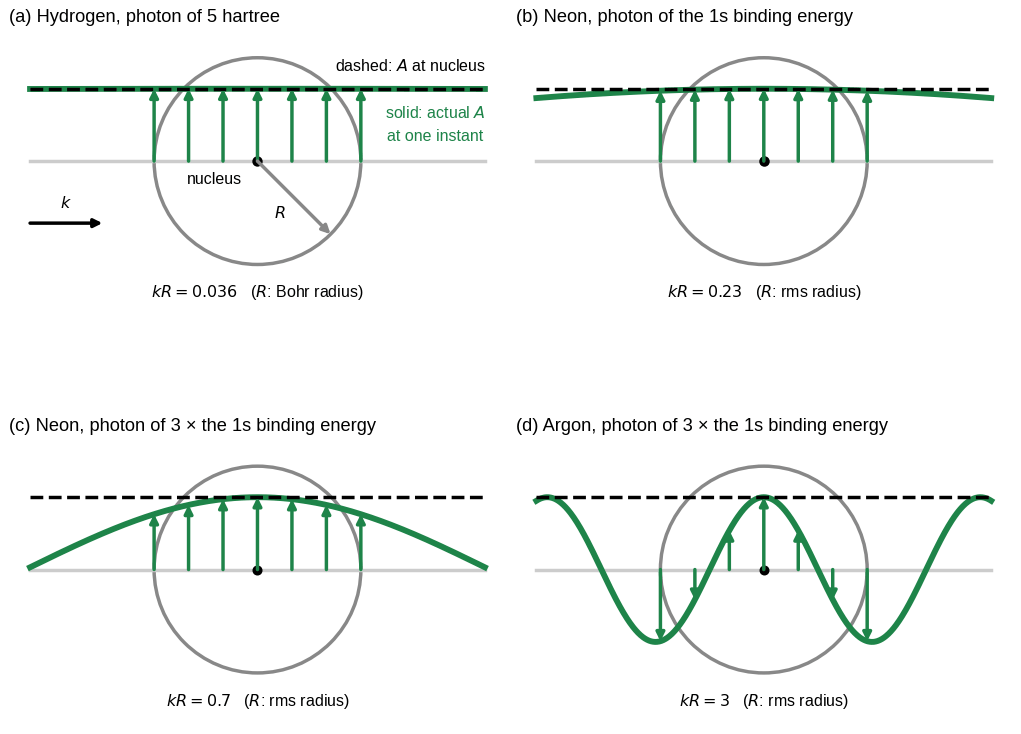

**Need.** An atomic target whose elastic scattering follows the Thomson formula, $\sigma=N^2\sigma_{\rm T}$ ($N$ electrons acting as free charges in phase, $\sigma_{\rm T}$ for each alone), to within 10%. Candidates: hydrogen, neon, argon.

**Screen.** The photon energy $\omega$ should be at least 3 times the deepest binding energy, so that binding matters little. The vector potential $A$ on the circle should stay within 5% of its value at the nucleus, so that the electrons are driven together.

**Argon.** At the lowest energy allowed, panel (d), compare the outermost arrows with the central one. Their directions rule argon out.

**Neon.** Panel (b) passes on uniformity but has too little energy. In (c) the energy is just sufficient. Measure the gap between an outermost arrowhead and the dashed line, as a fraction of the central arrow. Small gaps scale as $(kR)^2/2$, hence as $\omega^2$. Shrinking yours to 5% means dividing the energy by slightly more than 2, which leaves about 1.4 times the binding energy. The two requirements don't overlap.

**Hydrogen.** In (a) the photon has 10 times the binding energy of 0.5 hartree, and the curve still lies on the dashed line. Using the rms radius, $\sqrt3$ Bohr radii, would open a gap of only 0.2%.

**Choice: hydrogen at 5 hartree (136 eV).** A nonrelativistic dipole calculation with a fixed nucleus gives a real amplitude of 1.026 relative to a free electron. Its square is 1.05, so half the tolerance remains; the imaginary part adds little this far above threshold.

**Range.** Going up, backscattering fails first, because the outgoing wave doubles the phase differences. The 1s form factor reduces its intensity by $[1+(ka_0)^2]^{-4}$, with $a_0$ the Bohr radius. At 20 hartree, $ka_0=4\times0.036=0.144$ and the loss is 8%. Use the formula from 5 to 20 hartree: the chosen energy has a fourfold margin upward.